# Appendix A. Areal and volume trap densities in the full-trap ceiling of the memory window

A charge-trap cell whose nitride contains $N_t$ traps per volume, each able to hold one electron, has its largest threshold shift when every trap is filled. This shift is the full-trap ceiling. **The attempt to calculate it in Section A.2 is wrong, and so is its answer.** The attempt mixes areal and volume trap densities: it takes the areal density of one layer of traps for that of the whole film. The correct ceiling is Eq. (A9).

## A.1 Model and conventions

The stack consists, in order, of a gate, a blocking layer of thickness $t_b$, a trapping nitride of thickness $t_N$, a tunnel layer of thickness $t_t$, and a silicon channel. The three insulators have absolute permittivities $\varepsilon_b$, $\varepsilon_N$ and $\varepsilon_t$, each of the form $\varepsilon=\kappa\varepsilon_0$ with $\kappa$ the relative permittivity. The coordinate $x$ points from the gate toward the channel and starts at the boundary between the blocking layer and the nitride. The gate surface thus lies at $x=-t_b$, and the nitride fills $0<x<t_N$.

The elementary charge $q$ is positive. A capital $N$ denotes a number per volume and a lower-case $n$ a number per area. The shift $\Delta V$ is the threshold voltage of the charged cell minus that of the cell with empty traps. Four premises define the model.

1. The stack is planar and injection is uniform over its area. Charges are represented by their averages over the plane, so fields and occupancies are functions of $x$ alone.
2. The insulators are linear dielectrics whose permittivities do not depend on the stored charge, and the gate is an ideal conductor.
3. The traps have a uniform mean density $N_t$, independent of $t_N$, so a region of the nitride contains on average $N_t$ times its volume in traps. A trap is neutral when empty and carries $-q$ when filled. The filled fraction $f(x)$ lies between 0 and 1 and stays fixed during a read. No other charge in the insulators changes between states.
4. Threshold is reached at a fixed surface potential $\psi_s$ of the silicon. This potential determines the charge per area $Q_s$ in the silicon and at its interface, so $Q_s$ at threshold is the same for every state of the nitride.

The numerical setting is a silicon-rich nitride with a given trap density $N_t$ = 10²⁰ cm⁻³. The other values are assumed parameters of a model stack: $t_N$ = 6 nm, $\kappa_N$ = 8, $t_b$ = 5 nm and $\kappa_b$ = 4. All voltages below are results for this model stack. The tunnel layer and the silicon need no numerical parameters, because they cancel from the shift in Section A.5.

## A.2 The wrong attempt

**This derivation contains a faulty line. Its result, Eq. (W4), is not the ceiling.**

*Step 1: one sheet of charge.* Place $n$ electrons per area in a sheet at depth $x$ in the nitride. At threshold the silicon carries the same charge as in the empty cell, so the gate must carry an additional charge $+qn$ per area. An additional displacement $qn$ then crosses the blocking layer and the part of the nitride between the gate and the sheet. The voltage needed to sustain it is

$$
\Delta V=q\,n\,w(x),\qquad w(x)=\frac{t_b}{\varepsilon_b}+\frac{x}{\varepsilon_N}. \tag{W1}
$$

The weight $w(x)$ is the reciprocal of the capacitance per area between the gate and the sheet.

*Step 2: the centroid.* The weight is linear in $x$, so a distributed charge acts as a sheet of the same total charge placed at its centroid. A uniformly filled film has its centroid at $t_N/2$. With $n_{\mathrm{full}}$ electrons per area in the full film,

$$
\Delta V=q\,n_{\mathrm{full}}\,\bar w,\qquad \bar w=\frac{t_b}{\varepsilon_b}+\frac{t_N}{2\varepsilon_N}. \tag{W2}
$$

*Step 3: the number of traps per area.* Each trap has a volume $1/N_t$ to itself, equal to that of a cube of edge $a=N_t^{-1/3}$. One face of the cube has area $a^2$. The attempt concludes that there is one trap for each area $a^2$ of the gate:

$$
n_{\mathrm{full}}=\frac{1}{a^2}=N_t^{2/3}. \tag{W3, wrong}
$$

*Step 4: the answer.* Insertion of Eq. (W3) into Eq. (W2) gives

$$
\Delta V_{\mathrm{wrong}}=q\,N_t^{2/3}\left[\frac{t_b}{\varepsilon_b}+\frac{t_N}{2\varepsilon_N}\right]. \tag{W4, wrong}
$$

At the given trap density the cube edge is $a$ = 2.15 nm, and the supposed areal density is 2.15 × 10¹³ cm⁻². The model stack has a capacitance per area $1/\bar w$ = 5.45 × 10⁻⁷ F/cm² between the gate and the centroid. The attempt therefore ends with the **wrong ceiling of 6.34 V**.

## A.3 The symptom

A check of units does not reveal the fault. The quantity $N_t^{2/3}$ is a number per area, and the right side of Eq. (W4) is a voltage. The fault shows when the nitride thickness is taken to zero at fixed trap density.

**A vanishing film keeps a finite shift.** By premise 3, the mean number of traps under a given gate area goes to zero with the volume of the nitride. The stored charge goes to zero with it, and so must the shift. Equation (W4) gives instead

$$
\lim_{t_N\to0}\Delta V_{\mathrm{wrong}}=q\,N_t^{2/3}\,\frac{t_b}{\varepsilon_b}. \tag{A1}
$$

For the model stack this limit is 4.87 V, attributed to a cell that contains no traps. The contradiction rules out Eq. (W4) before the correct formula is known.

Two further tests show what kind of fault is present. Both follow from premise 2, under which the shifts caused by separate charges add.

*Subdivision.* Divide the nitride in thought into $m$ slices of equal thickness, with centres at $x_k=(k-\tfrac12)\,t_N/m$ for $k=1,\dots,m$. Each slice has the same $N_t$, so the reasoning of Step 3 assigns $N_t^{2/3}$ electrons per area to each. The mean of the $x_k$ is $t_N/2$, and the sum of the shifts is

$$
\sum_{k=1}^{m}q\,N_t^{2/3}\,w(x_k)=m\,\Delta V_{\mathrm{wrong}}. \tag{A2}
$$

The same film yields 12.7 V when described as two slices and 19.0 V when described as three. An imagined boundary moves no charge, so a correct result cannot depend on $m$.

*Doubling of the density.* Add a second population of filled traps with the same density and distribution as the first. The charge doubles at every depth, and the shift must double too. Equation (W4) multiplies it by $2^{2/3}$ = 1.59 instead.

In all three tests the charge assigned to the film fails to be proportional to the number of traps in it. The fault therefore lies in the counting of traps.

## A.4 The faulty line

Equations (W1) and (W2) are linear in the stored charge and take that charge as given. The count enters in **Eq. (W3), which is the faulty line**. Its right side does not contain $t_N$, so it gives films of all thicknesses the same number of traps.

Under a gate of area $S$ the nitride has volume $St_N$ and contains on average $N_tSt_N$ traps. Division by $S$ gives the line that replaces Eq. (W3):

$$
n_{\mathrm{full}}=N_t\,t_N=\frac{1}{a^2}\cdot\frac{t_N}{a}. \tag{A3}
$$

The second form displays what was lost. The factor $1/a^2$ is the number of cubes per area in one layer of cubes, and $t_N/a$ is the number of such layers in the film. A column of cross-section $a^2$ through the nitride contains on average $t_N/a$ traps, whereas Step 3 gave it one. Since Eq. (A3) is a mean count, it requires neither a regular arrangement of traps nor a whole number of layers.

The failure of the unit check can be traced as well. For any exponent $p$, the product $N_t^{\,p}\,t_N^{\,3p-2}$ has the dimension of an inverse area. The attempt corresponds to $p=2/3$ and the true count to $p=1$, and dimensions cannot distinguish them. Proportionality to $N_t$ requires $p=1$. Additivity of slices requires $3p-2=1$, which is the same condition.

A volume density becomes an areal density through multiplication by the thickness over which the traps are counted. Written as $N_t^{2/3}=N_t\,a$, the faulty line is seen to use the cube edge $a$ where the film thickness $t_N$ belongs.

## A.5 The mended derivation

### Shift for an arbitrary occupancy

The volume density is now kept until the integration over depth is carried out. The trapped charge per volume is $\rho(x)=-qN_tf(x)$. Let $E$ and $D=\varepsilon E$ be the components of field and displacement along $+x$. The gate voltage is

$$
V_G=V_0+\psi_s+\int_{-t_b}^{t_N+t_t}\frac{D(x)}{\varepsilon(x)}\,dx, \tag{A4}
$$

where the constant $V_0$ contains the work-function difference between gate and silicon.

Let $\delta D$ be the displacement in the charged cell minus that in the empty cell, both at threshold. At the silicon surface Gauss's law gives $D=-Q_s$, which by premise 4 is the same in the two cells. The charge in the tunnel layer does not change, so $\delta D=0$ throughout that layer. In the nitride Gauss's law reads

$$
\frac{d\,\delta D}{dx}=-qN_tf(x),\qquad \delta D(t_N)=0. \tag{A5}
$$

Integration from $x$ to $t_N$ gives

$$
\delta D(x)=qN_t\int_x^{t_N}f(x')\,dx',\qquad 0\le x\le t_N. \tag{A6}
$$

In the blocking layer $\delta D$ is constant and equal to $\delta D(0)$. When Eq. (A4) for the empty cell is subtracted from Eq. (A4) for the charged cell, $V_0$, $\psi_s$ and the voltage across the tunnel layer cancel. The remainder is

$$
\Delta V=qN_t\left[\frac{t_b}{\varepsilon_b}\int_0^{t_N}f(x')\,dx'+\frac{1}{\varepsilon_N}\int_0^{t_N}dx\int_x^{t_N}f(x')\,dx'\right]. \tag{A7}
$$

The double integral covers the triangle $0<x<x'<t_N$. Integrating first over $x$ at fixed $x'$ produces a factor $x'$, so that

$$
\Delta V=qN_t\int_0^{t_N}f(x)\,w(x)\,dx. \tag{A8}
$$

Equation (A8) is a sum of sheets of the kind described by Eq. (W1), each with areal density $dn=N_tf\,dx$. It confirms Steps 1 and 2 of the attempt. It also fixes the sign: stored electrons move the threshold toward positive gate voltage.

### The ceiling

The weight $w(x)$ is positive and $f(x)\le1$, so the integral in Eq. (A8) is largest when every trap is filled. Setting $f=1$ and integrating gives

$$
\boxed{\;\Delta V\le\Delta V_{\max}=q\,N_t\,t_N\left[\frac{t_b}{\varepsilon_b}+\frac{t_N}{2\varepsilon_N}\right]\;} \tag{A9}
$$

This result holds under premises 1 to 4. No injection law entered its derivation, so it bounds the shift for any programming voltage and duration that respect those premises. It makes no statement on whether a given pulse fills all traps.

The memory window $W$ is the difference between the thresholds of a programmed state with occupancy $f_P$ and an erased state with occupancy $f_E$. Because $f_P-f_E\le1$ at every depth,

$$
W=qN_t\int_0^{t_N}\bigl[f_P(x)-f_E(x)\bigr]\,w(x)\,dx\le\Delta V_{\max}. \tag{A10}
$$

Equality holds for a full programmed state and an empty erased state. If premise 3 is widened so that a trap can hold a hole in place of an electron, the net occupancy ranges from $-1$ to $1$, and the same argument gives $W\le2\Delta V_{\max}$. The rest of this appendix keeps premise 3 as stated.

Equation (A9) passes the three tests of Section A.3. It vanishes as $t_N\to0$, and it is proportional to $N_t$. On subdivision each slice holds $N_tt_N/m$ electrons per area, and this factor $1/m$ cancels the factor $m$ found in Eq. (A2).

### Dependence on thickness

Define a voltage per length $K$ and a crossover thickness $t_*$ by

$$
K=\frac{qN_tt_b}{\varepsilon_b},\qquad t_*=\frac{2\varepsilon_N}{\varepsilon_b}\,t_b. \tag{A11}
$$

The correct and the wrong ceilings then take the forms

$$
\Delta V_{\max}=K\,t_N\left(1+\frac{t_N}{t_*}\right),\qquad \Delta V_{\mathrm{wrong}}=K\,a\left(1+\frac{t_N}{t_*}\right). \tag{A12}
$$

For $t_N\ll t_*$ the correct ceiling approaches $Kt_N$ and is linear in thickness: the stored charge grows with $t_N$, while the weight $\bar w$ is set by the blocking layer. For $t_N\gg t_*$ it approaches $qN_tt_N^2/(2\varepsilon_N)$ and is quadratic, because the charge and the weight both grow in proportion to $t_N$. The two terms are equal at $t_N=t_*$. At fixed $N_t$, $t_b$ and permittivities, the local exponent is

$$
s=\frac{d\ln\Delta V_{\max}}{d\ln t_N}=\frac{t_*+2t_N}{t_*+t_N}. \tag{A13}
$$

It rises from 1 to 2 and equals $3/2$ at the crossover. The wrong formula lacks one factor of $t_N$ and has the exponent $s-1$. It is therefore constant for thin films and linear for thick ones.

## A.6 Size of the error

### The silicon-rich nitride model

The full film holds $N_tt_N$ = 6.00 × 10¹³ electrons per cm², and Eq. (A9) gives the **correct ceiling of 17.6 V**. Of this voltage, 13.6 V falls across the blocking layer and 4.07 V across the nitride. The constants of Eq. (A11) are $K$ = 2.26 V/nm and $t_*$ = 20 nm. The film is thinner than $t_*$, and its local exponent is $s$ = 1.23.

The bracket $\bar w$ is common to Eqs. (W4) and (A9), so their ratio is

$$
\frac{\Delta V_{\mathrm{wrong}}}{\Delta V_{\max}}=\frac{a}{t_N}=\frac{1}{N_t^{1/3}\,t_N}. \tag{A14}
$$

The relative error is thus independent of the permittivities and of the blocking thickness. In the model film the ratio is 0.359. The attempt is too low by a factor of 2.78, which is the number of trap layers that it counted as one. The deficit is 11.3 V, or 64.1 % of the correct ceiling.

The table applies Eqs. (A12) to (A14) to several nitride thicknesses, with all other parameters unchanged.

| $t_N$ (nm) | Wrong ceiling (V) | Correct ceiling (V) | Wrong / correct | Correct exponent $s$ |
|---|---|---|---|---|
| 1 | 5.12 | 2.37 | 2.15 | 1.05 |
| 3 | 5.60 | 7.80 | 0.718 | 1.13 |
| 6 | 6.34 | 17.6 | 0.359 | 1.23 |
| 10 | 7.31 | 33.9 | 0.215 | 1.33 |
| 20 | 9.75 | 90.5 | 0.108 | 1.50 |

The error changes sign at $t_N=a$. In thinner films, as in the first row, the attempt counts more traps than are present, and in thicker films it counts fewer. A comparison made at the single thickness $t_N=a$ would not detect the fault.

The plot below shows both ceilings against $t_N$ on logarithmic axes, with $N_t$ = 10²⁰ cm⁻³, $t_b$ = 5 nm and the permittivities held fixed. The curves cross only at $t_N=a$ = 2.15 nm; toward thinner films the correct ceiling falls in proportion to $t_N$, while the wrong one levels off at the spurious value $Ka$ = 4.87 V. Around $t_*$ = 20 nm the slope of the correct curve passes from 1 toward 2, and that of the wrong curve stays smaller by one throughout.

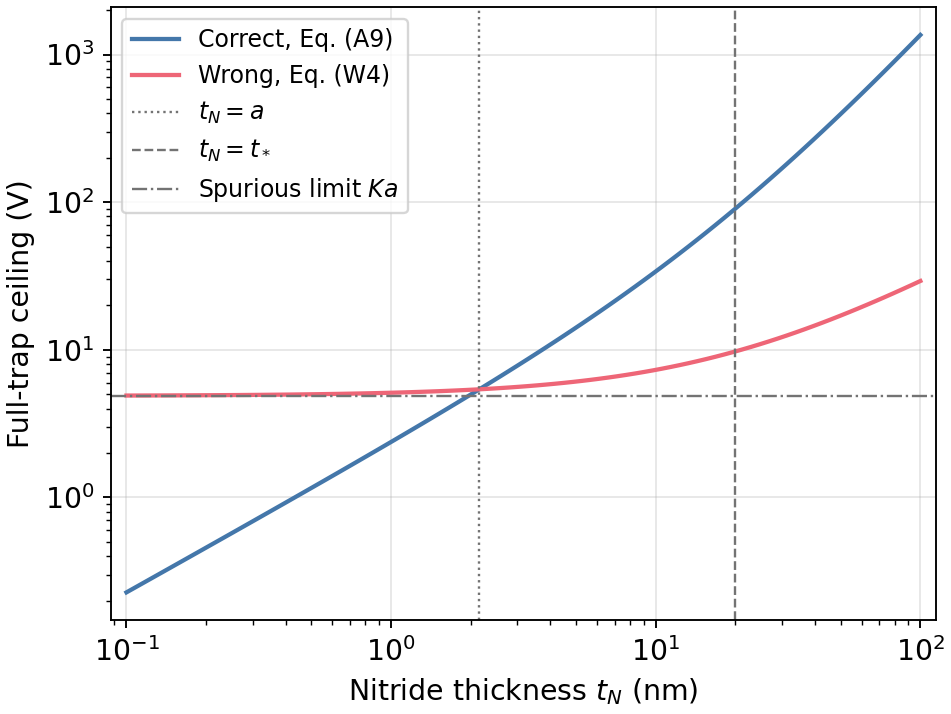

### Consequences of using the wrong ceiling

For $t_N>a$, Eq. (W4) is not an upper bound. A uniform occupancy $f$ gives the shift $f\,\Delta V_{\max}$, which exceeds the supposed ceiling as soon as $f>a/t_N$. The half-filled model film has a shift of 8.82 V, already above the 6.34 V that the attempt declared to be the maximum.

The error grows when the formula is inverted to find a trap density. Let the full-trap shift of the model cell be interpreted with Eq. (W4). The areal density $N_tt_N$ is then equated to the two-thirds power of an apparent volume density, which gives

$$
N_{\mathrm{app}}=(N_tt_N)^{3/2}=N_t\left(\frac{t_N}{a}\right)^{3/2}. \tag{A15}
$$

The apparent density is 4.65 × 10²⁰ cm⁻³, too high by a factor of 4.65.

The fault also distorts the least nitride thickness that admits a required window $W_0$. Setting each expression in Eq. (A12) equal to $W_0$ and solving for the thickness gives

$$
t_{\min}=\frac{t_*}{2}\left(\sqrt{1+\frac{4W_0}{Kt_*}}-1\right),\qquad t_{\mathrm{wrong}}=t_*\left(\frac{W_0}{Ka}-1\right). \tag{A16}
$$

For $W_0$ = 10 V the model needs at least 3.73 nm of nitride, whereas the wrong formula demands 21.0 nm. For $W_0<Ka$ the wrong formula returns a negative thickness, a consequence of the spurious intercept in Eq. (A1).

### Direct substitution of the volume density

Any conversion of the form $n_{\mathrm{full}}=N_t\ell$, with some length $\ell$, multiplies the correct ceiling by $\ell/t_N$. The attempt used $\ell=a$. The two densities can also be mixed by putting $N_t$ itself in place of $n_{\mathrm{full}}$ in Eq. (W2). The product $qN_t\bar w$ is a voltage per length, and reading its value in V/cm as volts amounts to choosing $\ell$ = 1 cm. For the model stack this gives the wrong value 2.94 × 10⁷ V, too high by a factor of 1.67 × 10⁶. The same substitution carried out in metres chooses $\ell$ = 1 m and is too high by a factor of 1.67 × 10⁸.

That form of the slip is exposed by the dependence of its answer on the unit of length. Both forms are exposed by the limit $t_N\to0$, since any $\ell$ independent of the film thickness leaves a finite shift $K\ell$ in a cell without traps. The ratio $\ell/t_N$ equals 1 at all thicknesses when $\ell=t_N$, which is the count of Eq. (A3).